\section{Segregation coefficient and diffusivity from the pile-up under a growing oxide}

\subsection{Data and model}

A silicon wafer with a uniform arsenic concentration $C_b$ is oxidised in steam at $850\,^\circ\mathrm{C}$, starting at $t=0$. The concentration $C_s$ on the silicon side of the interface is read at three times. We are to infer the segregation coefficient $m$ and the diffusivity $D$ of the dopant, with their uncertainties. The readings, made for this exercise and rounded to one decimal, are given as the ratio $S=C_s/C_b$:

\begin{center}
\begin{tabular}{ccc}
\hline
$i$ & $t_i$ (s) & $S_i$ \\
\hline
1 & 300 & 3.8 \\
2 & 1200 & 7.8 \\
3 & 3600 & 12.0 \\
\hline
\end{tabular}
\end{center}

The oxide thickens at the constant rate $v=0.030$ nm/s, also a made-up reading. The relative standard uncertainties are $\sigma=2\,\%$ for each $C_s$, $\sigma_b=2\,\%$ for the value of $C_b$ that divides all three, and $\sigma_v=2\,\%$ for $v$. These errors are independent, and the times are taken as free of error.

In the model the silicon is semi-infinite, the interface is planar and stores no dopant, and $D$ is constant. The dopant does not diffuse in the oxide. Each new layer of oxide forms in equilibrium with the silicon surface and receives the concentration $C_s/m$, so that $m$ is the ratio of the silicon-side to the oxide-side concentration; it too is constant. A unit thickness of oxide consumes a thickness $a$ of silicon, for which we assume $a=0.44$. The interface therefore advances into the silicon at the speed $u=av$.

Let $x$ be the depth below the moving interface. In this frame the dopant flux in the silicon is $-D\,\partial_xC-uC$. The flux that arrives at $x=0$ is built into the oxide at the rate $vC_s/m$, so conservation of dopant gives
\begin{equation}
\partial_tC=D\,\partial_x^2C+u\,\partial_xC,
\qquad
D\,\partial_xC\big|_{x=0}+uC_s=\frac{vC_s}{m},
\label{eq:model}
\end{equation}
with $C=C_b$ at $t=0$ and for $x\to\infty$.

\subsection{The surface concentration}

Define
\begin{equation}
M=am,\qquad k=\frac1M-1,\qquad b=1+2k,\qquad t_0=\frac{4D}{a^2v^2},
\label{eq:defs}
\end{equation}
and the scaled variables $\xi=ux/(2D)$, $\tau=t/t_0$ and $q=\sqrt{\tau}=(av/2)\sqrt{t/D}$. The relative excess $c=C/C_b-1$ vanishes initially and obeys
\begin{equation}
\partial_\tau c=\partial_\xi^2c+2\,\partial_\xi c,
\qquad
\partial_\xi c=2k(1+c)\quad\text{at }\xi=0.
\label{eq:scaled}
\end{equation}
Thus $S(t)$ depends on $a$, $v$, $m$ and $D$ through the two combinations $M$ and $t_0$. These are what the readings determine, and $a$ and $v$ are needed to convert them into $m$ and $D$.

Take the Laplace transform in $\tau$, with variable $p$, and put $w=\sqrt{1+p}$. The solution that decays with depth is $\hat c=\hat c_s\,e^{-(1+w)\xi}$. The boundary condition becomes $-(1+w)\hat c_s=2k(1/p+\hat c_s)$, and with $p=w^2-1$ we obtain
\begin{equation}
\begin{aligned}
\hat c_s&=-\frac{2k}{p\,(w+b)}\\
&=-\frac{k}{2(1+k)}\,\frac{1}{w-1}+\frac12\,\frac{1}{w+1}-\frac{1}{2(1+k)}\,\frac{1}{w+b}.
\end{aligned}
\label{eq:transform}
\end{equation}
Each fraction is inverted with the transform pair, valid for real $\gamma$,
\begin{equation}
\frac{1}{w+\gamma}\;\longleftrightarrow\;
\frac{e^{-\tau}}{\sqrt{\pi\tau}}-\gamma\,e^{(\gamma^2-1)\tau}\operatorname{erfc}(\gamma\sqrt\tau).
\label{eq:pair}
\end{equation}
The three coefficients in Eq.~\eqref{eq:transform} add up to zero, so the terms in $\tau^{-1/2}$ cancel, leaving
\begin{equation}
\begin{aligned}
S={}&1-\frac{k}{2(1+k)}\operatorname{erfc}(-q)-\frac12\operatorname{erfc}(q)\\
&+\frac{1+2k}{2(1+k)}\,e^{4k(1+k)q^2}\operatorname{erfc}[(1+2k)q].
\end{aligned}
\label{eq:full}
\end{equation}
Since $\operatorname{erfc}(\pm q)=1\mp\operatorname{erf}q$ and $1+k=1/M$, this can be written as
\begin{equation}
S=\frac M2\left(1+\operatorname{erf}q+bE\right),
\qquad
E=e^{(b^2-1)q^2}\operatorname{erfc}(bq).
\label{eq:S}
\end{equation}

The inversion and the error analysis both need the logarithmic derivatives of $S$. Differentiating Eq.~\eqref{eq:S}, with $b=2/M-1$, gives
\begin{equation}
\begin{aligned}
A&=\left(\frac{\partial\ln S}{\partial\ln M}\right)_{\tau}
=1-\frac1S\left[(1+2b^2q^2)E-\frac{2bq}{\sqrt\pi}\,e^{-q^2}\right],\\
B&=\left(\frac{\partial\ln S}{\partial\ln\tau}\right)_{M}
=\frac{1-b}{S}\left[\frac{q}{\sqrt\pi}\,e^{-q^2}-bq^2E\right].
\end{aligned}
\label{eq:AB}
\end{equation}
The inequality $z\,e^{z^2}\operatorname{erfc}z<1/\sqrt\pi$, which holds for real $z$, shows with $z=bq$ that the bracket in $B$ is positive for $q>0$. Hence $B$ has the sign of $1-b$, which is the sign of $M-1$. Moreover $E\to0$ as $q\to\infty$, by its exponential factor if $|b|<1$ and by the same inequality if $b\ge1$. The ratio $S$ therefore moves monotonically from 1 to $M$. On this plateau the oxide takes up dopant at the rate $vC_s/m=uC_b$, the rate at which the interface sweeps it out of the bulk.

\subsection{Inferring the parameters}

The readings exceed 1, so $M>1$ and the plateau is approached from below. Treating the last reading as the plateau would give $S_3/a=27.3$, which is thus a lower bound on $m$, up to the error of that reading.

We determine $M$ and $t_0$ from readings 1 and 3 and keep reading 2 as a check. Let $A_i$ and $B_i$ be the values of Eq.~\eqref{eq:AB} at $q_i=\sqrt{t_i/t_0}$. Small changes of the parameters change $\ln S_i$ by
\begin{equation}
\epsilon_i=A_i\,\delta\ln M-B_i\,\delta\ln t_0 .
\label{eq:linear}
\end{equation}
Solving the equations for $i=1$ and $i=3$ gives
\begin{equation}
\delta\ln M=\frac{B_1\epsilon_3-B_3\epsilon_1}{\Delta},
\qquad
\delta\ln t_0=\frac{A_1\epsilon_3-A_3\epsilon_1}{\Delta},
\label{eq:inverse}
\end{equation}
where $\Delta=A_3B_1-A_1B_3$. To find the parameters themselves, we solve Eq.~\eqref{eq:S} numerically for $t_0$ with reading 1 at fixed $M$, then for $M$ with reading 3 at fixed $t_0$, and repeat. Starting from $M=S_3$, eight such rounds give $M=13.16$ and $t_0=447$ s, which reproduce both readings. By Eq.~\eqref{eq:defs},
\begin{equation}
m=\frac Ma=29.9,
\qquad
D=\frac{a^2v^2t_0}{4}=1.95 \times 10^{-16}\ \mathrm{cm^2/s}.
\label{eq:result}
\end{equation}
At these parameters the model yields the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $q_i$ & $S$ & $A_i$ & $B_i$ \\
\hline
1 & 0.819 & 3.80 & 0.177 & 0.499 \\
2 & 1.64 & 7.90 & 0.422 & 0.503 \\
3 & 2.84 & 12.00 & 0.781 & 0.219 \\
\hline
\end{tabular}
\end{center}

The determinant $\Delta=0.351$ is not zero, so by the inverse function theorem the solution is locally unique and depends smoothly on the data. The prediction for $t_2$ differs from the unused reading by $1.3\,\%$, which is less than that reading's own uncertainty $\sigma$.

\subsection{Propagation of errors}

Let $e_i$ be the relative error of the $i$th value of $C_s$, and $\eta$ that of $C_b$. To first order the error of $\ln S_i$ is $\epsilon_i=e_i-\eta$. Inserting this in Eq.~\eqref{eq:inverse} and taking the logarithmic differential of Eq.~\eqref{eq:result} gives
\begin{equation}
\begin{aligned}
\delta\ln m&=\frac{B_1e_3-B_3e_1-(B_1-B_3)\,\eta}{\Delta}-\delta\ln a,\\
\delta\ln D&=\frac{A_1e_3-A_3e_1+(A_3-A_1)\,\eta}{\Delta}+2\,\delta\ln v+2\,\delta\ln a.
\end{aligned}
\label{eq:errors}
\end{equation}
An error in the growth rate leaves $m$ unchanged and enters $D$ doubled. We hold $a$ at its assumed value; the terms in $\delta\ln a$ show how another choice would shift the results. The variances of independent errors add, so
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_m}{m}\right)^2&=\frac{(B_1^2+B_3^2)\,\sigma^2+(B_1-B_3)^2\sigma_b^2}{\Delta^2},\\
\left(\frac{\sigma_D}{D}\right)^2&=\frac{(A_1^2+A_3^2)\,\sigma^2+(A_3-A_1)^2\sigma_b^2}{\Delta^2}+4\sigma_v^2 .
\end{aligned}
\label{eq:variance}
\end{equation}
The separate contributions, which combine in quadrature, are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Source & $\sigma_m/m$ (\%) & $\sigma_D/D$ (\%) \\
\hline
$C_s$ at $t_1$ & 1.3 & 4.5 \\
$C_s$ at $t_3$ & 2.8 & 1.0 \\
$C_b$ & 1.6 & 3.4 \\
$v$ & 0 & 4.0 \\
\hline
Total & 3.5 & 7.0 \\
\hline
\end{tabular}
\end{center}

The late reading makes the largest contribution to the uncertainty of $m$, and the early reading makes the largest contribution to that of $D$.

At small $q$, Eq.~\eqref{eq:S} has the expansion
\begin{equation}
S=1+\frac{4}{\sqrt\pi}\left(1-\frac1M\right)\sqrt{\frac{t}{t_0}}+O(q^2).
\label{eq:early}
\end{equation}
To this order, readings at $q\ll1$ fix the single product $(1-1/M)\,t_0^{-1/2}$ and cannot separate $M$ from $t_0$. On the plateau $S=M$, independent of $t_0$, so readings there carry no information on $D$.

The rise of $S(t)$ ends on a plateau that moves up with $m$, whereas a larger $D$ only shifts the curve to later times. The figure shows Eq.~\eqref{eq:S} for the fitted $m=29.9$ and $D=1.95 \times 10^{-16}\ \mathrm{cm^2/s}$, and with each of them in turn raised by half, at fixed $a$ and $v$. The three readings lie between the range of the expansion~\eqref{eq:early} and the plateau, and $S$ responds mainly to $D$ at the first of them and mainly to $m$ at the last.

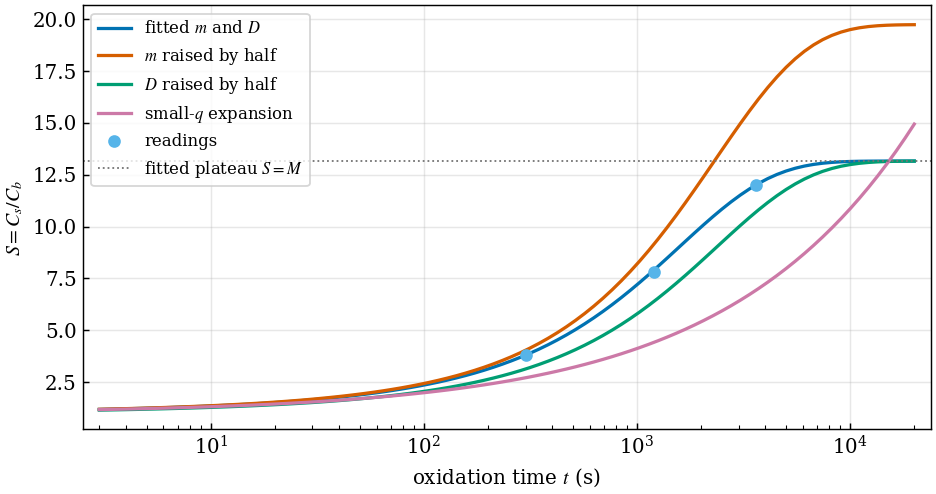

For the present readings, the effect of the choice of pair is found by evaluating Eq.~\eqref{eq:variance} with the tabulated $A_i$ and $B_i$. If reading 2 took the place of reading 3, the determinant at the same parameters would fall to $0.121$, and the first-order contribution of the two errors in $C_s$ to $\sigma_m/m$ would rise from $3.1\,\%$ to $12\,\%$. 

With one early and one late reading, the parameters of the model are $m=29.9\pm1.0$ and $D=1.95 \times 10^{-16}\ \mathrm{cm^2/s}$ with $\sigma_D=1.4 \times 10^{-17}\ \mathrm{cm^2/s}$. The readings were made by rounding the values of Eq.~\eqref{eq:S} for the assumed parameters $m=30$ and $D=2.0 \times 10^{-16}\ \mathrm{cm^2/s}$, and the inversion recovers each of them within one standard uncertainty.